# Grain-size advantage of subtractive over damascene lines

## Statement

A damascene line and a subtractive line have the same rectangular metal cross-section, of width $w$ and height $h$, and the same bulk resistivity $\rho_0$, bulk mean free path $\lambda$, wall specularity $p$ and boundary reflection coefficient $R$, with $0<R<1$. The mean grain-boundary spacing along the current is $w$ in the damascene line. In the subtractive line it is $D_f$, inherited unchanged from the blanket film. To first order in $\lambda$, with $\rho_0$, $w$, $h$, $D_f$, $p$ and $R$ held fixed, the subtractive line has the lower resistivity by

$$\Delta\rho=\rho_{\rm dam}-\rho_{\rm sub}=\frac32\,\rho_0\lambda\,\frac{R}{1-R}\left(\frac1w-\frac1{D_f}\right).$$

The prefactor is positive, so $\Delta\rho>0$ if and only if $D_f>w$. The saving vanishes at $D_f=w$ and is negative for $D_f<w$. Neither $p$ nor $h$ appears, because the first-order wall terms of the two lines are equal.

## Worked values

Take a model metal line with $w=$ 20 nm, $h=$ 40 nm and $D_f=$ 60 nm. The assumed parameters are $\rho_0=$ 50 Ω nm, $\lambda=$ 10 nm, $R=$ 0.2 and $p=$ 0.5. The results belong to this model.

| Quantity, to first order | Damascene | Subtractive |
|---|---|---|
| Boundary spacing (nm) | 20 | 60 |
| Boundary term (Ω nm) | 9.38 | 3.12 |
| Wall term (Ω nm) | 7.03 | 7.03 |
| Resistivity (Ω nm) | 66.4 | 60.2 |

The saving is $\Delta\rho=$ 6.25 Ω nm, or 9.41 % of the damascene resistivity. For a length of 1000 nm it lowers the line resistance by 7.81 Ω.

## Model and conventions

The metal has a spherical Fermi surface with speed $v_F$, and $\lambda=v_F\tau$. The $x$ axis runs along the line, $\mathbf n$ is the unit vector of an electron's velocity, and $\mu=n_x$. Angle brackets denote the average over all directions $\mathbf n$. A constant force $F$ acts on each electron along $x$. The occupation is written as

$$f=f_0+\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\varphi,$$

so the current density is proportional to $\langle\mu\varphi\rangle$.

Grain boundaries are planes normal to $x$. They reverse $\mu$ and preserve the transverse velocity. Their effect is spread evenly along the line and follows the Mayadas–Shatzkes rule: for spacing $D$ they add the decay rate $\alpha/(\tau|\mu|)$ to the part of $\varphi$ odd in $\mu$, where

$$\alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.$$

This rule fixes the normalisation of $R$. The steady kinetic equation is

$$\lambda\,\mathbf n_\perp\!\cdot\nabla_\perp\varphi+\left(1+\frac{\alpha}{|\mu|}\right)\varphi=\lambda F\mu, \qquad (1)$$

where $\perp$ denotes the $y$ and $z$ components. At a wall, a fraction $p$ of the electrons is reflected specularly. The rest leaves diffusely with $\varphi=0$. Hence $\varphi_{\rm out}=p\,\varphi_{\rm in}$ at equal $\mu$.

Without boundaries and walls, $\varphi=\lambda F\mu$ and $\langle\mu\varphi\rangle=\lambda F/3$. This state defines $\rho_0$ and $\sigma_0=1/\rho_0$.

## First derivation: solve for the conductivity

**Interior.** Far from the walls the gradient in (1) vanishes, and

$$\varphi=\lambda F\mu\,q,\qquad q=\frac{|\mu|}{|\mu|+\alpha}.$$

The conductivity ratio of the interior is therefore

$$3\langle\mu^2q\rangle=3\int_0^1\frac{\mu^3}{\mu+\alpha}\,d\mu .$$

Polynomial division gives $\mu^3/(\mu+\alpha)=\mu^2-\alpha\mu+\alpha^2-\alpha^3/(\mu+\alpha)$, so

$$3\langle\mu^2q\rangle=1-\frac32\alpha+3\alpha^2-3\alpha^3\ln\!\left(1+\frac1\alpha\right).$$

**Walls.** Consider electrons that leave a wall with normal velocity component $c>0$ in units of $v_F$. At distance $d$ from the wall, (1) and the wall condition give

$$\varphi=\lambda F\mu q\left[1-(1-p)\,e^{-d/(\lambda qc)}\right].$$

The integral of the exponential over $d$ is $\lambda qc$. Every direction with $n_y\ne0$ leaves one of the two walls normal to $y$, so this pair removes the fraction $(1-p)\lambda q|n_y|/w$ of the contribution of that direction. The other pair removes $(1-p)\lambda q|n_z|/h$.

Paths that connect opposite walls bring corrections of at most order $e^{-w/\lambda}$ or $e^{-h/\lambda}$, which vanish faster than any power of $\lambda$. Corner regions have an area of order $\lambda^2$, and their share of the cross-section is of second order.

At fixed $\mu$, the average of $|n_y|$ or $|n_z|$ over the azimuth about $x$ is $(2/\pi)\sqrt{1-\mu^2}$. At leading order $q=1$ in the wall loss, which becomes

$$S=3(1-p)\lambda\left(\frac1w+\frac1h\right)\frac2\pi\int_0^1\mu^2\sqrt{1-\mu^2}\,d\mu
=\frac38(1-p)\lambda\left(\frac1w+\frac1h\right),$$

because the integral equals $\pi/16$.

**Result.** Together,

$$\frac{\sigma}{\sigma_0}=1-S-\frac32\alpha+O(\lambda^2),\qquad
\frac{\rho}{\rho_0}=1+S+\frac32\alpha+O(\lambda^2). \qquad (2)$$

Write (2) once with $D=w$ and once with $D=D_f$. The term $S$ is the same in both, and subtraction leaves

$$\Delta\rho=\frac32\rho_0\,(\alpha_w-\alpha_{D_f}),$$

which is the stated formula.

## Second derivation: balance the momentum

This route obtains the resistivity from the force needed to sustain a given current. It needs no solution of (1) at finite $\alpha$.

**Exact balance.** Multiply (1) by $\mu$, then average over directions and over the cross-section $A=wh$. An overbar marks the average over the cross-section, and $J=\overline{\langle\mu\varphi\rangle}$. With the divergence theorem,

$$\frac{\lambda F}{3}=J+\alpha\,\overline{\langle\operatorname{sgn}(\mu)\,\varphi\rangle}
+\frac{\lambda}{A}\oint\langle n_{\rm out}\,\mu\varphi\rangle\,ds ,$$

where $n_{\rm out}$ is the component of $\mathbf n$ along the outward wall normal. The terms on the right are the momentum losses to the bulk, the grain boundaries and the walls, in common units. The wall condition combines incident and departing electrons:

$$\langle n_{\rm out}\,\mu\varphi\rangle=(1-p)\,\langle n_{\rm out}\,\mu\varphi\rangle_{\rm in},$$

where the subscript restricts the average to incident directions while keeping the normalisation over the full sphere. Since $\rho/\rho_0=\lambda F/(3J)$, division by $J$ gives

$$\frac{\rho}{\rho_0}=1+\frac{\alpha}{J}\,\overline{\langle\operatorname{sgn}(\mu)\,\varphi\rangle}
+\frac{(1-p)\lambda}{AJ}\oint\langle n_{\rm out}\,\mu\varphi\rangle_{\rm in}\,ds. \qquad (3)$$

**Leading order.** Both added terms in (3) already carry one factor of $\lambda$. Their averages are therefore needed at zeroth order, where bulk scattering alone shapes the distribution. That distribution is a shifted Fermi sphere. Normalised to the current $J$, it is $\varphi=3J\mu$.

The boundary term becomes

$$3\alpha\langle|\mu|\rangle=\frac32\alpha .$$

For the walls, $\langle n_{\rm out}\mu^2\rangle_{\rm in}=1/16$. The perimeter is $2(w+h)$, so the wall term is

$$(1-p)\lambda\,\frac{2(w+h)}{wh}\,\frac{3}{16}
=\frac38(1-p)\lambda\left(\frac1w+\frac1h\right).$$

**Result.** The resistivity of a line with boundary spacing $D$ is thus

$$\rho(D)=\rho_0\left[1+\frac38(1-p)\lambda\left(\frac1w+\frac1h\right)+\frac32\,\frac{\lambda}{D}\,\frac{R}{1-R}\right]$$

to first order in $\lambda$. The difference $\rho(w)-\rho(D_f)$ is again the stated $\Delta\rho$.

## What each route assumes

**Both routes** assume the spherical Fermi surface, one bulk relaxation time for all directions, the Mayadas–Shatzkes boundary rate and the stated wall condition. They also assume equal cross-sections and equal $\rho_0$, $\lambda$, $p$ and $R$, with spacings $w$ and $D_f$ along the current.

**The first route** assumes that the interior solution and the separate wall layers describe $\varphi$ up to corrections of second order in $\lambda$. It expands the conductivity and then inverts it.

**The second route** assumes that, as $\lambda\to0$, the averages in (3) tend to their values for the shifted Fermi sphere. For the wall term this is required of the incident electrons; the wall condition supplies the departing ones.

## Consequences

The saving is the fraction $1-w/D_f$ of the damascene boundary term:

$$\Delta\rho=\frac32\rho_0\,\frac{\lambda}{w}\,\frac{R}{1-R}\left(1-\frac{w}{D_f}\right).$$

For the model line this fraction is 0.667. As $D_f\to\infty$, the saving tends to the whole damascene boundary term, 9.38 Ω nm.

With the walls left out, the unexpanded interior function of the first derivation gives a saving of 5.99 Ω nm for the same parameters. The linearised value exceeds it by 4.4 %.

The linearisation in $\lambda$ is tested here over a range of $D_f$, by plotting the first-order saving and the saving from the unexpanded interior function without walls, at fixed $w=$ 20 nm, $\rho_0=$ 50 Ω nm, $\lambda=$ 10 nm and $R=$ 0.2. Both curves change sign at $D_f=w$ and flatten as $D_f$ grows, the first-order one towards the whole damascene boundary term. For $D_f>w$ the first-order curve lies slightly above the unexpanded one.

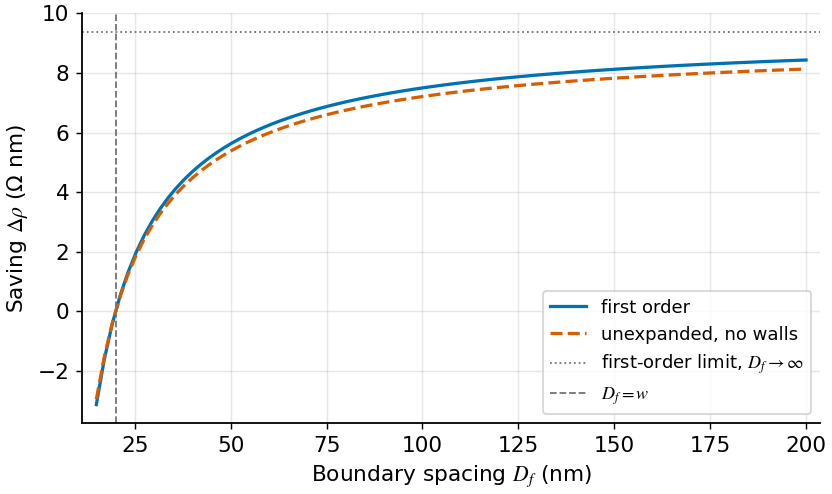

